# Appendix: The energies of a Cooper-pair box inferred from its spectrum near charge degeneracy

## A.1 Model and conventions

A Cooper-pair box is a superconducting island joined to a superconducting reservoir by a Josephson junction and coupled to a gate through a capacitance $C_g$. Let $n$ be the number of excess Cooper pairs on the island, $e>0$ the elementary charge and $C_\Sigma$ the total capacitance of the island. With the charging energy $E_C=e^2/2C_\Sigma$ and the Josephson energy $E_J>0$, the Hamiltonian in the basis of charge states is

$$
H=\sum_n 4E_C\,(n-n_g)^2\,|n\rangle\langle n|-\frac{E_J}{2}\sum_n\Big(|n\rangle\langle n+1|+|n+1\rangle\langle n|\Big). \tag{A1}
$$

The gate charge $n_g$ is counted in pairs and is linear in the gate voltage $V$:

$$
n_g=\frac12+\frac{V-V_0}{V_p},\qquad V_p=\frac{2e}{C_g}. \tag{A2}
$$

Fixed background charges and fixed bias voltages are absorbed in $V_0$, the voltage at which the states $n=0$ and $n=1$ have equal electrostatic energy. Raising both $n_g$ and $n$ by one leaves (A1) unchanged, so the spectrum is periodic in $V$ with period $V_p$.

The box treated here is an aluminium island read through a second tunnel junction, the probe. The analysis rests on three premises.

1. The island holds no quasiparticles, so that (A1) contains all its states, and $E_C$, $E_J$, $V_0$ and $V_p$ stay constant during the measurement.
2. The probe adds its capacitance to $C_\Sigma$, and its current signals when a microwave drive of frequency $f$ meets the condition $hf=E_{01}$, where $E_{01}$ is the spacing of the two lowest levels. Neither the probe nor the drive shifts the levels.
3. The box is in the charge regime and near degeneracy: $E_J\ll4E_C$ and $|n_g-\tfrac12|\ll1$.

No bulk property of aluminium enters, and the inferred values are those of this model. The third premise is checked in Section A.8. Energies are quoted as frequencies, $f_C=E_C/h$ and $f_J=E_J/h$.

## A.2 The data

The following readings were made for this exercise and are rounded as measured data would be. Each gives the resonance frequency $f_i$ signalled by the probe at a gate voltage $V_i$.

| $i$ | $V_i$ (mV) | $f_i$ (GHz) |
|---|---|---|
| 1 | 3.50 | 39.63 |
| 2 | 4.00 | 28.31 |
| 3 | 4.50 | 18.19 |
| 4 | 5.00 | 12.14 |
| 5 | 5.50 | 15.88 |
| 6 | 6.00 | 25.32 |
| 7 | 6.50 | 36.41 |

The frequency errors are taken to be independent and Gaussian, with zero mean and a common standard deviation $\sigma$ of 0.05 GHz. The gate voltages are taken to be free of random error. A separate made-up reading gives the period $V_p$ as 10.01 mV, with an independent error of standard deviation $\sigma_p$ equal to 0.02 mV. Every uncertainty quoted below is one standard deviation.

The problem is to find $E_C$, $E_J$ and $V_0$ with their uncertainties, and to predict from them the curvature of the spectrum at degeneracy and the mean charge of the island in its ground state.

## A.3 The forward problem

Define the electrostatic energy difference between the states $n=1$ and $n=0$,

$$
\varepsilon=4E_C(1-2n_g).
$$

The mean electrostatic energy of these two states is $\bar E=4E_C\left[\tfrac14+(n_g-\tfrac12)^2\right]$. Measured from $\bar E$, the diagonal elements of (A1) are

$$
U_n=4E_C(n-n_g)^2-\bar E=4E_C\,n(n-1)+\varepsilon\left(n-\tfrac12\right). \tag{A3}
$$

Thus $U_0=-\varepsilon/2$ and $U_1=\varepsilon/2$, while the nearest other states lie at $U_{-1}=8E_C-3\varepsilon/2$ and $U_2=8E_C+3\varepsilon/2$. By the third premise, both $|\varepsilon|$ and the coupling $E_J/2$ are small compared with $8E_C$. To leading order the two lowest levels therefore follow from the projection of $H-\bar E$ on the states $|0\rangle$ and $|1\rangle$,

$$
H_2=-\frac{\varepsilon}{2}\,\tau_z-\frac{E_J}{2}\,\tau_x, \tag{A4}
$$

where $\tau_z=|0\rangle\langle0|-|1\rangle\langle1|$ and $\tau_x=|0\rangle\langle1|+|1\rangle\langle0|$. These Pauli matrices anticommute and square to the identity, so $H_2^2=(\varepsilon^2+E_J^2)/4$. Since $H_2$ is traceless, its eigenvalues are $\pm E_{01}/2$ with

$$
E_{01}=\sqrt{16E_C^2(1-2n_g)^2+E_J^2}. \tag{A5}
$$

Introduce the mixing angle $\theta$, with $0<\theta<\pi$, by $\cos\theta=\varepsilon/E_{01}$ and $\sin\theta=E_J/E_{01}$. The ground state of (A4) is $\cos(\theta/2)|0\rangle+\sin(\theta/2)|1\rangle$, and its mean pair number is

$$
\langle n\rangle=\sin^2\frac{\theta}{2}=\frac12\left[1-\frac{4E_C(1-2n_g)}{E_{01}}\right]. \tag{A6}
$$

Because $d\varepsilon/dn_g=-8E_C$, the first two derivatives of (A5) are

$$
\frac{dE_{01}}{dn_g}=-8E_C\cos\theta,\qquad \frac{d^2E_{01}}{dn_g^2}=\frac{64E_C^2E_J^2}{E_{01}^3}. \tag{A7}
$$

At $n_g=\tfrac12$ the spacing takes its minimum value $E_J$, the slope vanishes, the curvature is $64E_C^2/E_J$, and $\langle n\rangle=\tfrac12$.

## A.4 Inversion

Measure the gate voltage from the middle reading, $x=V-V_4$, and write $x_0=V_0-V_4$. Equations (A2) and (A5) give $\varepsilon/h=-s(x-x_0)$ and the hyperbola

$$
f(x)=\sqrt{s^2(x-x_0)^2+f_J^2},\qquad s=\frac{8f_C}{V_p}, \tag{A8}
$$

whose asymptotes have the slopes $\pm s$. The charging energy enters through the ratio $f_C/V_p$. Multiplying $f_C$ and $V_p$ by a common factor changes none of the seven frequencies, so these determine $f_J$, $s$ and $x_0$, and the separate reading of the period is needed to turn $s$ into $f_C$.

Squaring (A8) makes the problem linear:

$$
y\equiv f^2=p_0+p_1x+p_2x^2,
$$

with $p_0=f_J^2+s^2x_0^2$, $p_1=-2s^2x_0$ and $p_2=s^2$. Provided that $p_2>0$ and $4p_0p_2>p_1^2$, these relations have one solution with positive $f_J$ and $s$:

$$
f_J=\sqrt{p_0-\frac{p_1^2}{4p_2}},\qquad s=\sqrt{p_2},\qquad x_0=-\frac{p_1}{2p_2}. \tag{A9}
$$

An error $\delta f_i$ changes $y_i$ by $2f_i\,\delta f_i+\delta f_i^2$. For an error of size $\sigma$, the ratio of the second term to the first is $\sigma/2f_i$, at most 0.0021 for these data. Errors are propagated to first order throughout. The variance of $y_i$ is then $4f_i^2\sigma^2$, and its weight is $w_i=1/(4f_i^2\sigma^2)$.

Let $X$ be the $7\times3$ matrix with rows $(1,x_i,x_i^2)$, let $W$ be the diagonal matrix of the weights, and collect the $y_i$ and the $p_k$ in columns $\mathbf y$ and $\mathbf p$. Setting the gradient of

$$
\chi^2=(\mathbf y-X\mathbf p)^{\mathsf T}W(\mathbf y-X\mathbf p)
$$

with respect to $\mathbf p$ to zero gives

$$
\mathbf p=M^{-1}X^{\mathsf T}W\mathbf y,\qquad M=X^{\mathsf T}WX. \tag{A10}
$$

The matrix $M$ is invertible because the readings include at least three distinct voltages.

## A.5 How the errors carry through

### From the readings to the coefficients

By (A10), errors $\delta\mathbf y$ shift the coefficients by $\delta\mathbf p=M^{-1}X^{\mathsf T}W\,\delta\mathbf y$. The weights also depend on the readings, but their variation multiplies the residuals, which are themselves of first order, so it contributes at second order. Let an overbar on a product of errors denote the average over their distribution. Then $\overline{\delta\mathbf y\,\delta\mathbf y^{\mathsf T}}=W^{-1}$, and

$$
\overline{\delta\mathbf p\,\delta\mathbf p^{\mathsf T}}=M^{-1}X^{\mathsf T}W\,W^{-1}\,WXM^{-1}=M^{-1}. \tag{A11}
$$

The data give the following coefficients.

| Coefficient | Value | Standard deviation | Unit |
|---|---|---|---|
| $p_0$ | 147.03 | 0.90 | GHz² |
| $p_1$ | -80.47 | 1.15 | GHz²/mV |
| $p_2$ | 577.14 | 1.20 | GHz²/mV² |

Their correlation coefficients, each a covariance divided by the two standard deviations, are -0.04 for $p_0$ and $p_1$, -0.56 for $p_0$ and $p_2$, and -0.06 for $p_1$ and $p_2$.

The residuals test the hyperbolic form. If the model holds, the weighted residuals are

$$
W^{1/2}(\mathbf y-X\mathbf p)=(1-P)\,W^{1/2}\delta\mathbf y,\qquad P=W^{1/2}XM^{-1}X^{\mathsf T}W^{1/2}.
$$

Here $P$ is an orthogonal projector of trace 3, and the seven components of $W^{1/2}\delta\mathbf y$ are independent with unit variance. The minimum of $\chi^2$ is thus a sum of four squared standard Gaussian variables, with mean 4 and standard deviation $\sqrt8$. The fit gives 4.2, within one standard deviation of that mean.

The seven readings follow a hyperbola that is rounded at degeneracy and approaches straight lines on both flanks. The plot shows them against the gate voltage, with the curve (A8) for the fitted coefficients and its asymptotes, which have the slopes $\pm s$ with $s$ = 24.02 GHz/mV. The asymptotes meet at zero frequency at $V_0$ = 5.07 mV, where the Josephson coupling holds the spectrum at its minimum $f_J$ = 12.01 GHz.

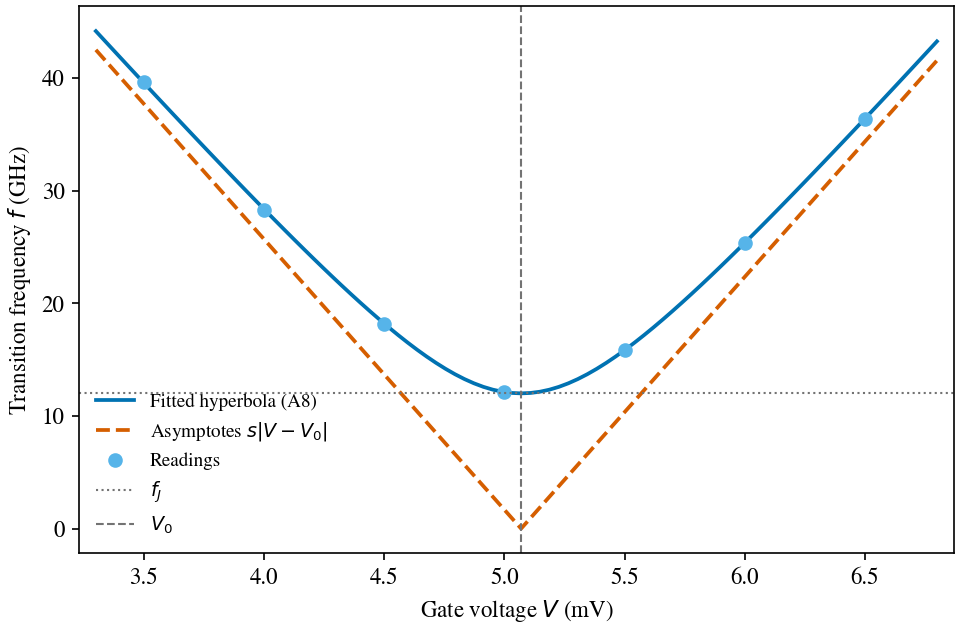

### From the coefficients to the energies

Differentiating (A9) and using $p_1=-2s^2x_0$ gives

$$
\begin{pmatrix}\delta f_J\\ \delta s\\ \delta x_0\end{pmatrix}=J\,\delta\mathbf p,\qquad
J=\begin{pmatrix}\dfrac{1}{2f_J}&\dfrac{x_0}{2f_J}&\dfrac{x_0^2}{2f_J}\\ 0&0&\dfrac{1}{2s}\\ 0&-\dfrac{1}{2s^2}&-\dfrac{x_0}{s^2}\end{pmatrix}. \tag{A12}
$$

The covariance matrix of $(f_J,s,x_0)$ is therefore

$$
\Gamma=JM^{-1}J^{\mathsf T}. \tag{A13}
$$

Its diagonal elements are the variances $\sigma_J^2$, $\sigma_s^2$ and $\sigma_0^2$, and the results are:

- $f_J$ = (12.009 ± 0.038) GHz;
- $s$ = (24.024 ± 0.025) GHz/mV;
- $V_0$ = (5.0697 ± 0.0010) mV.

The correlation coefficient $\rho$ of $f_J$ and $s$ is -0.56.

The charging energy follows from $f_C=sV_p/8$. Since the period is read independently, the relative errors add in quadrature:

$$
\left(\frac{\sigma_C}{f_C}\right)^2=\left(\frac{\sigma_s}{s}\right)^2+\left(\frac{\sigma_p}{V_p}\right)^2. \tag{A14}
$$

The slope contributes a relative error of 0.10 % and the period one of 0.20 %, so that $f_C$ = (30.06 ± 0.07) GHz. The period accounts for 79 % of the variance. With this reading of the period, even error-free frequencies would leave an uncertainty of 0.06 GHz in $f_C$.

## A.6 Dependence of the errors on the range of the readings

A set of three readings gives the errors in closed form. Place the origin of $x$ at the degeneracy point, and let $f_m$ be read there and $f_\pm$ at $x=\pm u$. With the dimensionless range $r=su/f_J$, the error-free values are $f_m=f_J$ and $f_\pm=f_J\sqrt{1+r^2}$. The parabola through the three squared frequencies has

$$
p_0=f_m^2,\qquad p_2=\frac{f_+^2+f_-^2-2f_m^2}{2u^2}.
$$

Equation (A12) with $x_0=0$ then gives

$$
\delta f_J=\delta f_m,\qquad \frac{\delta s}{s}=\frac{f_+\delta f_++f_-\delta f_--2f_m\delta f_m}{2r^2f_J^2}.
$$

Squaring and averaging over independent errors yields

$$
\sigma_J=\sigma,\qquad \frac{\sigma_s}{s}=\frac{\sigma}{f_J}\,\frac{1}{r^2}\sqrt{\frac{3+r^2}{2}},\qquad \rho=-\sqrt{\frac{2}{3+r^2}}. \tag{A15}
$$

The correlation is negative because a middle reading that is too high raises the inferred minimum and flattens the parabola. For $r\ll1$ the error of $s$ grows as $1/r^2$: the slope in (A7) vanishes at degeneracy, and the information on $E_C$ is carried by the curvature. For $r\gg1$ the outer readings lie on the asymptotes and the error falls as $1/r$. With the fitted $f_J$, the relative error of $s$ is 2.1 % for $r=\tfrac12$ and 0.11 % for $r=3$.

Since $r=8E_C|n_g-\tfrac12|/E_J$, the condition $r\gg1$ is compatible with the third premise in the interval $E_J/8E_C\ll|n_g-\tfrac12|\ll1$.

## A.7 Predictions

### Curvature at degeneracy

By (A7), the curvature of the transition frequency with respect to $n_g$ at $n_g=\tfrac12$ is

$$
K=\frac{64f_C^2}{f_J}=\frac{s^2V_p^2}{f_J}.
$$

Its relative error is $\delta K/K=2\,\delta s/s+2\,\delta V_p/V_p-\delta f_J/f_J$, so that

$$
\left(\frac{\sigma_K}{K}\right)^2=4\left(\frac{\sigma_s}{s}\right)^2+4\left(\frac{\sigma_p}{V_p}\right)^2+\left(\frac{\sigma_J}{f_J}\right)^2-4\rho\,\frac{\sigma_s}{s}\,\frac{\sigma_J}{f_J}. \tag{A16}
$$

The result is $K$ = (4.82 ± 0.03) THz. The negative correlation increases the relative error, which is 0.61 % with the last term of (A16) and would be 0.55 % without it.

Near the minimum the frequency rises by $\tfrac12K(n_g-\tfrac12)^2$. This rise stays below $\sigma$ within $V_p\sqrt{2\sigma/K}$, or 0.046 mV, on either side of $V_0$. The fitted uncertainty of $V_0$ is less than a tenth of that distance. The fit owes this precision to the flanks of the hyperbola, since the sensitivity $\partial f/\partial x_0=s\cos\theta$ is zero at the minimum and approaches $\pm s$ on the asymptotes.

### Mean charge of the ground state

With $\cos\theta=-s(x-x_0)/f$, equation (A6) predicts $\langle n\rangle$ from the three fitted parameters without use of the period. The table lists it together with the gate charge, the fitted frequency and the residual.

| $i$ | $n_g$ | $f(x_i)$ (GHz) | $f_i-f(x_i)$ (GHz) | $\langle n\rangle$ |
|---|---|---|---|---|
| 1 | 0.343 | 39.58 | 0.05 | 0.024 |
| 2 | 0.393 | 28.37 | -0.06 | 0.047 |
| 3 | 0.443 | 18.21 | -0.02 | 0.124 |
| 4 | 0.493 | 12.13 | 0.01 | 0.431 |
| 5 | 0.543 | 15.85 | 0.03 | 0.826 |
| 6 | 0.593 | 25.37 | -0.05 | 0.940 |
| 7 | 0.643 | 36.40 | 0.01 | 0.972 |

At a fixed gate voltage, differentiation of (A6) gives

$$
\delta\langle n\rangle=-\frac{\sin^2\theta}{2}\left[\cos\theta\left(\frac{\delta s}{s}-\frac{\delta f_J}{f_J}\right)+\frac{s}{f}\,\delta x_0\right]. \tag{A17}
$$

If $\mathbf g$ is the column of the coefficients of $(\delta f_J,\delta s,\delta x_0)$ in (A17), the variance of $\langle n\rangle$ is $\mathbf g^{\mathsf T}\Gamma\mathbf g$. At $V_5$ the prediction is 0.8262 ± 0.0009. At the degeneracy point the term in $\cos\theta$ vanishes, and the uncertainty reduces to $s\sigma_0/2f_J$, which is 0.0010.

## A.8 Systematic errors

### Calibration

If all frequencies are multiplied by a common factor, (A9) multiplies $f_J$ and $s$, and hence $f_C$, by that factor. The ratio $E_J/E_C$, the voltage $V_0$ and the predicted $\langle n\rangle$ are unchanged. If all voltages, including the period, are multiplied by a common factor, $s$ is divided by it and $V_p$ is multiplied by it, so neither energy changes. A common offset of the gate voltages moves $V_0$ and leaves both energies as they are. An error in the assignment of the period passes undiminished into $E_C$: taking half the true period for $V_p$ would halve $f_C$ without changing $\chi^2$.

### The omitted charge states

The fitted values give 0.10 for $E_J/4E_C$, and the largest $|n_g-\tfrac12|$ among the readings is 0.16. The error caused by the projection (A4) can be derived by treating $\varepsilon$, $E_J$ and the eigenvalue $E$, measured from $\bar E$, as small compared with $8E_C$. The amplitudes $\psi_n$ of an eigenstate of (A1) obey

$$
(U_n-E)\,\psi_n=\frac{E_J}{2}\,(\psi_{n-1}+\psi_{n+1}).
$$

Dropping $\psi_{-2}$ and $\psi_3$, which affect the equations for $\psi_0$ and $\psi_1$ at order $E_J^4/E_C^3$, gives

$$
\psi_{-1}=\frac{(E_J/2)\,\psi_0}{8E_C-3\varepsilon/2-E},\qquad \psi_2=\frac{(E_J/2)\,\psi_1}{8E_C+3\varepsilon/2-E}.
$$

Substitution in the equations for $\psi_0$ and $\psi_1$ adds to $U_0$ (upper sign) and to $U_1$ (lower sign) the terms

$$
-\frac{E_J^2/4}{8E_C\mp3\varepsilon/2-E}\simeq-\frac{E_J^2}{32E_C}-\lambda^2\left(E\pm\frac{3\varepsilon}{2}\right),\qquad \lambda=\frac{E_J}{16E_C},
$$

where terms up to third order in the small energies are kept. The column $\psi=(\psi_0,\psi_1)^{\mathsf T}$ then satisfies

$$
\left[-\frac{\varepsilon}{2}(1+3\lambda^2)\,\tau_z-\frac{E_J}{2}\,\tau_x\right]\psi=\left[(1+\lambda^2)E+\frac{E_J^2}{32E_C}\right]\psi.
$$

The constant on the right shifts both levels equally. Dividing by $1+\lambda^2$ gives, to order $\lambda^2$,

$$
E_{01}=\sqrt{(1+2\lambda^2)^2\,\varepsilon^2+(1-\lambda^2)^2\,E_J^2}. \tag{A18}
$$

This is again a hyperbola, so at this order the omitted states leave no trace in the residuals or in $\chi^2$. They change the meaning of the fitted parameters: the fit returns $(1+2\lambda^2)E_C$ in place of $E_C$ and $(1-\lambda^2)E_J$ in place of $E_J$. The parameters of (A1) are recovered from the fitted values as

$$
\frac{E_C}{h}=(1-2\lambda^2)\,f_C^{\rm fit},\qquad \frac{E_J}{h}=(1+\lambda^2)\,f_J^{\rm fit}, \tag{A19}
$$

where $\lambda$ may be evaluated with the fitted values to the same order. Here $\lambda^2$ is 6.23 × 10⁻⁴. The correction lowers $f_C$ by 37 MHz and raises $f_J$ by 7.5 MHz. Each shift is smaller than the standard deviation of the quantity concerned, although the relative shift $2\lambda^2$ exceeds the relative error of the slope $s$. The curvature $K$ describes the fitted hyperbola itself and takes no correction at this order.

As a check, (A1) is diagonalised in the twelve charge states from $n=-5$ to $n=6$ with the corrected energies. At the seven gate voltages its level spacing differs from the fitted hyperbola by at most 0.86 MHz, less than a tenth of $\sigma$. For its nondegenerate ground level $E_0$, the Hellmann–Feynman theorem gives

$$
\langle n\rangle=n_g-\frac{1}{8E_C}\frac{\partial E_0}{\partial n_g}.
$$

At $V_5$ this yields 0.8266, within one standard deviation of the two-level prediction.

## A.9 The inferred box

The corrected energies fix the total capacitance $C_\Sigma=e^2/2E_C$ and the critical current of the junction, $I_c=2eE_J/\hbar$, while the period fixes $C_g=2e/V_p$. To first order these three quantities have the relative errors of $E_C$, $E_J$ and $V_p$, respectively. The correction (A19) changes the standard deviations by a fraction of order $\lambda^2$, which is omitted.

| Quantity | Value | Standard deviation | Unit |
|---|---|---|---|
| $E_C/h$ | 30.02 | 0.07 | GHz |
| $E_J/h$ | 12.02 | 0.04 | GHz |
| $V_0$ | 5.0697 | 0.0010 | mV |
| $C_\Sigma$ | 0.6452 | 0.0015 | fF |
| $C_g$ | 0.03201 | 0.00006 | fF |
| $I_c$ | 24.19 | 0.08 | nA |

The readings of Section A.2 were made from the spectrum of (A1) with the assumed values $E_C/h$ = 30 GHz, $E_J/h$ = 12 GHz, $V_0$ = 5.07 mV and $V_p$ = 10 mV. Added scatter and rounding displace the frequencies from that spectrum by at most 0.06 GHz and the period by 0.01 mV. The inferred $E_C$, $E_J$ and $V_0$ differ from the assumed values by 0.3, 0.4 and 0.3 standard deviations, respectively, so each is recovered within its uncertainty.